# Ring-polymer contraction and its error

**Conventions.** A distinguishable nucleus of mass $m$ moves in one dimension at temperature $T$, with $\beta=1/k_BT$. Its $P$-bead partition function is

$$Z_P=\left(\frac{mP}{2\pi\beta\hbar^2}\right)^{P/2}\int d^Pq\;e^{-\beta U/P},\qquad U=\sum_{j=0}^{P-1}\left[\tfrac12m\omega_P^2(q_j-q_{j+1})^2+V(q_j)\right],\tag{1}$$

with $q_P=q_0$, $\omega_P=P/\beta\hbar$ and $F=-\beta^{-1}\ln Z_P$. Bead numbers are odd: $P=2M+1$ for the full ring, $P'=2n+1\le P$ for the contracted ring. The error $\Delta F$ is the contracted minus the uncontracted free energy at the same $P$.

## Problem 1. Normal modes

Diagonalise $U$ for $V=\tfrac12m\omega^2q^2$. Find $F$ and its limit for $P\to\infty$.

**Solution.** Expand the ring in Fourier modes:

$$q_j=\sum_{k=-M}^{M}a_k\,e^{2\pi ijk/P},\qquad a_{-k}=a_k^*.$$

The coefficient $a_0$ is the centroid, the mean of the bead positions. Orthogonality gives $\sum_jq_j^2=P\sum_k|a_k|^2$. The difference $q_j-q_{j+1}$ multiplies mode $k$ by $1-e^{2\pi ik/P}$, of modulus $2\sin(\pi|k|/P)$. Hence

$$\frac UP=\frac m2\sum_k\nu_k^2|a_k|^2,\qquad \nu_k^2=\omega_k^2+\omega^2,\qquad \omega_k=2\omega_P\sin\frac{\pi|k|}{P}.\tag{2}$$

The $\omega_k$ are the frequencies of the free ring. The $P$ real variables $\sqrt P\,a_0$, $\sqrt{2P}\,\mathrm{Re}\,a_k$ and $\sqrt{2P}\,\mathrm{Im}\,a_k$ ($k>0$) are an orthogonal transform of the $q_j$. Each Gaussian integral, with its share of the prefactor in (1), gives $P/\beta\hbar\nu_k$. So, for any positive frequencies $\nu_k=\nu_{-k}$,

$$F=\frac1\beta\sum_{k=-M}^{M}\ln\frac{\beta\hbar\nu_k}{P}.\tag{3}$$

Put $x=\beta\hbar\omega$ and use $\prod_{k=1}^{P-1}2\sin(\pi k/P)=P$:

$$\beta F=\ln x+\sum_{k=1}^{M}\ln\left(1+\frac{\omega^2}{\omega_k^2}\right).$$

For $P\to\infty$, $\omega_k\to2\pi|k|/\beta\hbar$. Since $\sin z\ge2z/\pi$ on $[0,\pi/2]$, term $k$ is below $x^2/16k^2$, and the limit may be taken term by term. Euler's product for $\sinh$ gives

$$g(x)\equiv\sum_{k=1}^\infty\ln\left(1+\frac{x^2}{4\pi^2k^2}\right)=\ln\frac{\sinh(x/2)}{x/2}.\tag{4}$$

Thus $\beta F\to\ln[2\sinh(x/2)]$, the quantum oscillator. The centroid supplies the classical part $\ln x$, and the other modes supply $g(x)$.

## Problem 2. The contraction

Split $V=V_h+V_s$ into a hard and a soft part. Keep $V_h$ on all beads. Build a ring of $P'$ beads from the lowest $P'$ modes, and replace $\sum_jV_s(q_j)$ in $U$ by

$$\Phi=\frac P{P'}\sum_{l=0}^{P'-1}V_s(q'_l),\qquad q'_l=\sum_{|k|\le n}a_k\,e^{2\pi ikl/P'}.\tag{5}$$

Modes with $|k|\le n$ are "kept"; those with $n<|k|\le M$ are "dropped".

(a) Find the force on bead $j$, and examine $P'=P$ and $P'=1$.

(b) Evaluate $\Phi$ for $V_s=c_0+c_1q+\tfrac12m\omega^2q^2$.

**Solution.** (a) Insert $a_k=P^{-1}\sum_jq_je^{-2\pi ijk/P}$ in (5). The map is linear and real:

$$q'_l=\sum_jC_{lj}q_j,\qquad C_{lj}=\frac1P\left[1+2\sum_{k=1}^n\cos2\pi k\left(\frac l{P'}-\frac jP\right)\right].$$

By the chain rule,

$$-\frac{\partial\Phi}{\partial q_j}=-\frac P{P'}\sum_lC_{lj}\left.\frac{dV_s}{dq}\right|_{q'_l}.$$

All $P$ soft forces follow from $P'$ evaluations of $dV_s/dq$. For $P'=P$, $q'_l=q_l$ and nothing changes. For $P'=1$, $C_{0j}=1/P$ and $\Phi=PV_s(a_0)$: each bead feels the soft force evaluated at the centroid.

(b) Two kept indices differ by at most $2n<P'$, so the kept modes stay orthogonal on the coarse grid. Therefore $\sum_lq'_l=P'a_0$ and $\sum_lq_l'^2=P'\sum_{|k|\le n}|a_k|^2$, and

$$\frac\Phi P=c_0+c_1a_0+\frac{m\omega^2}2\sum_{|k|\le n}|a_k|^2.\tag{6}$$

The uncontracted term is the same expression with the sum over all modes. The factor $P/P'$ thus preserves the constant, the linear term and the curvature of each kept mode. The dropped modes lose the soft curvature.

## Problem 3. Free-energy error of a harmonic term

Take the soft term of Problem 2(b) with $\omega>0$, and $V_h=\tfrac12m\Omega^2q^2$ with $\Omega\ge0$. Let $P'<P$. Find $\Delta F$ and its sign, and relate it to the width of the ring.

**Solution.** By (2) and (6) the modes remain independent. The kept modes, including the centroid with its linear term, contribute equally to both free energies and cancel. A dropped mode has $\nu_k^2=\omega_k^2+\Omega^2$ in place of $\omega_k^2+\Omega^2+\omega^2$. From (3),

$$\Delta F=-\frac1{2\beta}\sum_{\rm dropped}\ln\left(1+\frac{\omega^2}{\omega_k^2+\Omega^2}\right).\tag{7}$$

Without a hard part the dropped modes are those of the free ring, and

$$\Delta F=-\frac1{2\beta}\sum_{\rm dropped}\ln\left(1+\frac{\omega^2}{\omega_k^2}\right).\tag{8}$$

Each logarithm is positive, so contraction lowers the free energy. Raising $P'$ removes terms and raising $\Omega$ shrinks them. Hence (8) bounds (7) in magnitude.

The Gaussian weight gives $\langle|a_k|^2\rangle=1/\beta m\nu_k^2$. In the contracted ensemble the dropped modes therefore contribute a mean-square bead displacement

$$\sigma^2=\sum_{\rm dropped}\frac1{\beta m(\omega_k^2+\Omega^2)}.$$

To first order in $\omega^2$, (7) is $\Delta F=-\tfrac12m\omega^2\sigma^2$. This is minus the mean soft energy of the displacements that (5) discards. Since $\ln(1+z)<z$ for $z>0$, the first-order value bounds $|\Delta F|$ from above.

## Problem 4. The $1/P'$ law

Bound (7) from both sides. Deduce its form for large $P'$ and the conditions for that form. Write $X=\beta\hbar\Omega$.

**Solution.** *Upper bound.* Use $\ln(1+z)<z$ and set $\Omega=0$. Relabel the dropped modes as $k=n+1,\dots,P-n-1$:

$$|\Delta F|<\frac{\beta\hbar^2\omega^2}{8P^2}\sum_{k=n+1}^{P-n-1}\frac1{\sin^2(\pi k/P)}.$$

The summand is convex in $k$, so each term is below its integral from $k-\tfrac12$ to $k+\tfrac12$. The integral from $P'/2$ to $P-P'/2$ equals $(2P/\pi)\cot(\pi P'/2P)$. With $\cot z<1/z$ on $(0,\pi/2)$,

$$|\Delta F|<\frac{\beta\hbar^2\omega^2}{4\pi P}\cot\frac{\pi P'}{2P}<\frac{\beta\hbar^2\omega^2}{2\pi^2P'}.\tag{9}$$

*Lower bound.* Put $y=x/2\pi$ and $Y=X/2\pi$. Since $\sin z\le z$, $\omega_k\le2\pi|k|/\beta\hbar$. Each logarithm in (7) is therefore at least

$$\int_{Y^2}^{Y^2+y^2}\frac{dw}{k^2+w}\ge\int_{Y^2}^{Y^2+y^2}\left(\frac1{k^2}-\frac w{k^4}\right)dw=\frac{y^2}{k^2}-\frac{y^2(y^2+2Y^2)}{2k^4}.$$

Pairing $\pm k$ cancels the factor $\tfrac12$ in (7) and leaves $k=n+1,\dots,M$. Comparison with integrals, using monotonicity for the first sum and convexity for the second, gives

$$\sum_{k=n+1}^M\frac1{k^2}>\frac2{P'+1}-\frac2{P+1},\qquad\sum_{k=n+1}^M\frac1{k^4}<\frac8{3P'^3}.$$

Let $r$ be $|\Delta F|$ divided by the last member of (9), which equals $2y^2/\beta P'$. Then

$$1-\frac1{P'+1}-\frac{P'}{P+1}-\frac{x^2+2X^2}{6\pi^2P'^2}<r<1.\tag{10}$$

When the three subtracted terms are small, $r$ is close to 1. For free dropped modes this gives

$$\boxed{\Delta F\simeq-\frac{\beta\hbar^2\omega^2}{2\pi^2P'},\qquad P\gg P'\gg\max\left(1,\frac{\beta\hbar\omega}\pi\right).}\tag{11}$$

With a hard part, add the condition $P'\gg\beta\hbar\Omega/\pi$. The leading term does not contain $\Omega$, because the springs then dominate every dropped mode. Outside these conditions the magnitude of (11) remains an upper bound, by (9).

*Example.* For $x$ = 6, $X=0$, $P$ = 201 and $P'$ = 15, the sum (8) gives $r$ = 0.991. The lower bound in (10) is 0.861.

## Problem 5. Closed form and the centroid limit

Let $P\to\infty$. Sum (7) for any $P'$. Find the first-order error at $P'=1$, and the limit $T\to0$ at fixed $P'$.

**Solution.** Write each logarithm as

$$\ln\left(1+\frac{x^2}{4\pi^2k^2+X^2}\right)=\ln\left(1+\frac{X^2+x^2}{4\pi^2k^2}\right)-\ln\left(1+\frac{X^2}{4\pi^2k^2}\right).$$

Sum over all $k\ge1$ with (4), then take out the kept modes:

$$-\beta\,\Delta F=g\left(\sqrt{X^2+x^2}\right)-g(X)-\sum_{k=1}^n\ln\left(1+\frac{x^2}{4\pi^2k^2+X^2}\right).\tag{12}$$

*Centroid.* For $P'=1$ the last sum is empty. With $\Omega=0$ this leaves $\Delta F=-g(x)/\beta$: the whole quantum part of the oscillator's free energy is lost. For general $\Omega$, to first order in $x^2$,

$$\Delta F=-s(X)\,\beta\hbar^2\omega^2,\qquad s(X)=\frac1{2X}\frac{dg}{dX}=\frac{(X/2)\coth(X/2)-1}{2X^2}.\tag{13}$$

Comparison with Problem 3 gives the mean-square distance of a bead from the centroid, $\sigma^2=2s(X)\beta\hbar^2/m$.

For $X\to0$, $s\to1/24$ and $\Delta F=-\beta\hbar^2\omega^2/24$. This is $\pi^2/12$ times the value of (11) at $P'=1$. So the condition $P'\gg1$ is needed even for a weak soft term.

*Low temperature.* For large argument, $g(x)=x/2-\ln x+o(1)$. Each of the $n$ subtracted terms in (12) grows at most logarithmically with $\beta$. Hence

$$\lim_{T\to0}\Delta F=-\frac\hbar2\left(\sqrt{\Omega^2+\omega^2}-\Omega\right).$$

At fixed $P'$ and $T\to0$, contraction removes the entire zero-point energy added by the soft term.

All three curves of the exact error (12), plotted as $|\Delta F|/\hbar\omega$ against $x=\beta\hbar\omega$ for $\Omega=0$ and $P\to\infty$, level off toward the same value $\tfrac12$: more beads only postpone the loss to lower temperature. For $P'$ = 15 the $1/P'$ law (11) follows the exact curve while $x\ll\pi P'$. Beyond that it keeps growing in proportion to $x$ and is only an upper bound.

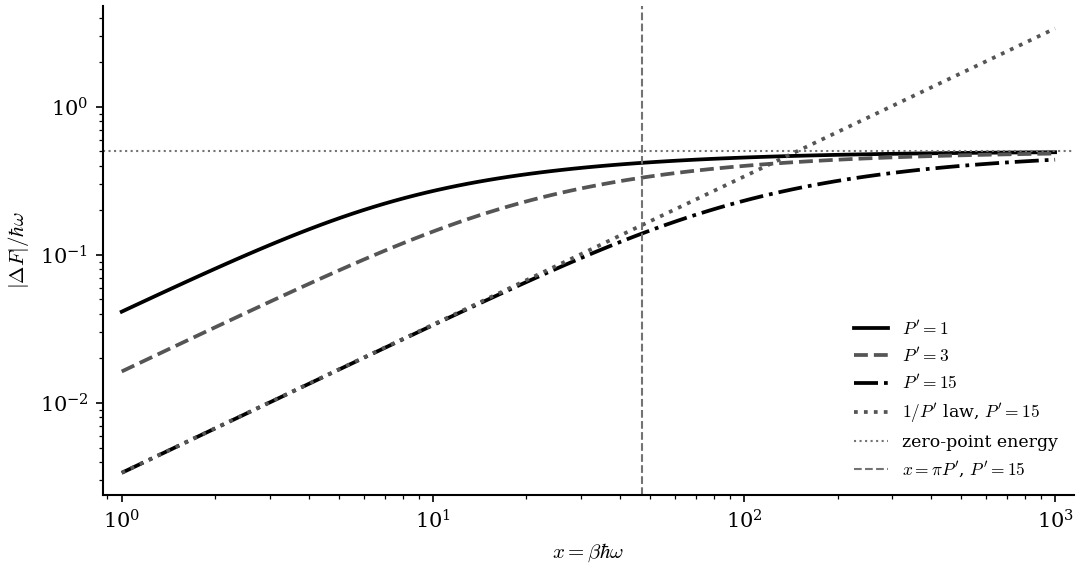

## Problem 6. Curvature of the long-range Ewald part

Model ice as follows, in SI units.

- $N$ protons of mass $m$ and charge $Q$ belong to the sites $\mathbf R_j$ of a simple cubic lattice of spacing $b$. The density is $\rho=b^{-3}$ and the box is periodic.
- Proton $j$ is displaced by $\mathbf u_j$. A fixed charge $-Q$ on each site stands for the oxygen framework.
- The Coulomb kernel is split as $1/r=\mathrm{erfc}(\alpha r)/r+\mathrm{erf}(\alpha r)/r$, with $r$ now a distance. The second term is the soft part.
- Bonds and the short-range Coulomb term are together represented by an isotropic well of frequency $\Omega$ for each proton. This is the hard part.

Omit the $\mathbf K=0$ term (conducting boundary) and the constant self-energy. The soft part is then a sum over the wave vectors of the box:

$$V_s=\frac\rho{2\varepsilon_0N}\sum_{\mathbf K\ne0}\frac{e^{-K^2/4\alpha^2}}{K^2}|S(\mathbf K)|^2,\qquad S(\mathbf K)=Q\sum_je^{i\mathbf K\cdot\mathbf R_j}\left(e^{i\mathbf K\cdot\mathbf u_j}-1\right).$$

Expand it to second order as $V_s=\tfrac12m\,u^{\mathsf T}Du$, where $u$ collects the $3N$ displacements. Find $D$, and its trace per proton for $N\to\infty$.

**Solution.** $S$ vanishes at $u=0$, so its linear term suffices. Define unit vectors $v_{\mathbf K}$ with components $(\mathbf K/K)\,e^{-i\mathbf K\cdot\mathbf R_j}/\sqrt N$. Then $S=iQK\sqrt N\,v_{\mathbf K}^\dagger u$, and

$$D=\sum_{\mathbf K\ne0}\lambda_{\mathbf K}\,v_{\mathbf K}v_{\mathbf K}^\dagger,\qquad\lambda_{\mathbf K}=\omega_L^2e^{-K^2/4\alpha^2},\qquad\omega_L^2=\frac{\rho Q^2}{\varepsilon_0m}.\tag{14}$$

Each term is positive semidefinite, has rank one and acts on a longitudinal wave. The terms $\pm\mathbf K$ are complex conjugates, so $D$ is real.

For $N\to\infty$, substitute $K=2\alpha t$:

$$\frac1N\sum_{\mathbf K}\to\frac1\rho\int\frac{d^3K}{(2\pi)^3}=\frac{4\alpha^3}{\pi^2\rho}\int_0^\infty t^2\,dt.$$

With $\int_0^\infty t^2e^{-t^2}dt=\sqrt\pi/4$,

$$\bar\omega^2\equiv\frac{\mathrm{Tr}\,D}N=\frac{Q^2\alpha^3}{\pi^{3/2}\varepsilon_0m}.\tag{15}$$

*Check in real space.* Displace one proton by $r$. All other sites stay neutral, so it interacts with its own fixed charge:

$$-\frac{Q^2\,\mathrm{erf}(\alpha r)}{4\pi\varepsilon_0r}=\text{const}+\frac{Q^2\alpha^3}{6\pi^{3/2}\varepsilon_0}\,r^2+O(r^4).$$

The Laplacian at $r=0$ is $m\bar\omega^2$, in agreement with (15).

## Problem 7. Error per proton

Contract the quadratic $V_s$ of Problem 6 to $P'$ beads. Bracket $\Delta F/N$ by one-dimensional integrals, and give a bound in closed form.

**Solution.** Contraction acts on the bead index, while the orthogonal transformation that diagonalises $D$ acts on the coordinate index. The two commute. The isotropic wells and the springs keep their form under that transformation. The system therefore separates into $3N$ copies of Problem 3, with the eigenvalues of $D$ in place of $\omega^2$.

Let $f(\lambda)$ be the magnitude of (7) at $\omega^2=\lambda$. Then

$$\Delta F=-\mathrm{Tr}\,f(D).$$

As a sum of logarithms, $f$ is increasing and concave, with $f(0)=0$.

*Upper bound.* Rotfel'd's inequality states that $\mathrm{Tr}f(A+A')\le\mathrm{Tr}f(A)+\mathrm{Tr}f(A')$ for such an $f$ and positive semidefinite $A$, $A'$. Applied to the rank-one terms of (14), it gives $\mathrm{Tr}f(D)\le\sum_{\mathbf K}f(\lambda_{\mathbf K})$.

*Lower bound.* Retain the terms with $K<\pi/b$. Two such wave vectors differ by less than $2\pi/b$, the length of the shortest nonzero reciprocal lattice vector. Their $v_{\mathbf K}$ are thus orthonormal, and the $\lambda_{\mathbf K}$ are the nonzero eigenvalues of this part of $D$. The remainder is positive semidefinite and, by Weyl's monotonicity theorem, lowers no eigenvalue. So $\mathrm{Tr}f(D)\ge\sum_{K<\pi/b}f(\lambda_{\mathbf K})$.

For $N\to\infty$, with $t_m=\pi/2\alpha b$,

$$E(t_m)\le-\frac{\Delta F}N\le E(\infty),\qquad E(\tau)=\frac{4\alpha^3}{\pi^2\rho}\int_0^\tau t^2f\left(\omega_L^2e^{-t^2}\right)dt.\tag{16}$$

*Closed form.* By (9), $f(\lambda)\le\beta\hbar^2\lambda/2\pi^2P'$. With (15),

$$E(\infty)\le\frac B{P'},\qquad B=\frac{\beta\hbar^2\bar\omega^2}{2\pi^2}=\frac{\beta\hbar^2Q^2\alpha^3}{2\pi^{7/2}\varepsilon_0m}.\tag{17}$$

At fixed $\Omega$ the integral in $E(\infty)$ does not contain $\alpha$. Both $E(\infty)$ and $B$ therefore scale as $\alpha^3$.

## Problem 8. Model ice with the Ewald part on the centroid

Take $T$ = 250 K, $m$ = 1.008 amu and $P\to\infty$. The assumed model parameters are $b$ = 0.25 nm, $Q/e$ = 0.5, $\hbar\Omega$ = 200 meV and $\alpha$ = 2.5 nm⁻¹. All results are those of this harmonic model.

(a) Find the error per proton for $P'=1$.

(b) Compare it with the first-order value, the value for free dropped modes and the $1/P'$ law.

(c) Bring the error below 0.1 meV per proton by changing $P'$ or $\alpha$.

(d) Does the centroid error cancel in the free energy of replacing protons by deuterons of mass 2.014 amu?

**Solution.** (a) The scales are $k_BT$ = 21.5 meV, $\hbar\omega_L$ = 110 meV and $\hbar\bar\omega$ = 22.9 meV. Also $X$ = 9.28 and $t_m$ = 2.51.

Insert (12) with $n=0$ in (16) and integrate numerically. Centroid contraction lowers the free energy by between **0.504 and 0.507 meV per proton**. The upper value is 0.0235 $k_BT$, and the bracket is narrower than one percent of it.

(b) The first-order formula (13), summed over the eigenvalues of $D$, gives $s(X)\beta\hbar^2\bar\omega^2$ = 0.516 meV. It lies above the bracket, as concavity requires.

Treating the dropped modes as free, with $\Omega=0$ in $f$, gives $E(\infty)$ = 0.954 meV. This is 1.9 times the value with the well. The well still acts on the dropped modes: it narrows the ring from $\sigma$ = 12.7 pm to 9.02 pm per Cartesian component.

The $1/P'$ law at $P'=1$ gives $B$ = 1.24 meV. Here $\beta\hbar\omega_L/\pi$ = 1.62 and $\beta\hbar\Omega/\pi$ = 2.96. Both exceed 1, so the centroid lies outside the conditions of (11), and $B$ serves as an upper bound.

(c) Equations (12), (16) and (17) give, in meV per proton:

| $P'$ | $E(\infty)$ with the well | $E(\infty)$, free dropped modes | $B/P'$ |
|---|---|---|---|
| 1 | 0.507 | 0.954 | 1.24 |
| 3 | 0.319 | 0.394 | 0.413 |
| 7 | 0.166 | 0.175 | 0.177 |
| 13 | 0.0934 | 0.0950 | 0.0952 |

The ratios between the columns approach 1 as $P'$ grows, in line with (10). At $P'=13$ the three entries agree to within three percent.

By (17) the tolerance is met once $P'$ exceeds 12.4. The smallest such odd number is $P'=13$.

Alternatively, stay at the centroid and use the $\alpha^3$ scaling at fixed $\Omega$. The tolerance is then met for $\alpha$ below 1.46 nm⁻¹. The range $1/\alpha$ of the short-range term, which is evaluated on all $P$ beads, grows by a factor of at least 1.72.

(d) Keep the charges and force constants fixed, so that $\Omega^2$ and $\omega_L^2$ scale as $1/m$. For deuterons, (16) gives a lowering of between 0.318 and 0.320 meV per nucleus.

The error of $(F_{\rm D}-F_{\rm H})/N$ is $(\Delta F_{\rm D}-\Delta F_{\rm H})/N$. It lies between $E_{\rm H}(t_m)-E_{\rm D}(\infty)$ and $E_{\rm H}(\infty)-E_{\rm D}(t_m)$. Both limits are positive, so the errors do not cancel: centroid contraction raises the model's substitution free energy by between 0.184 and 0.189 meV per nucleus.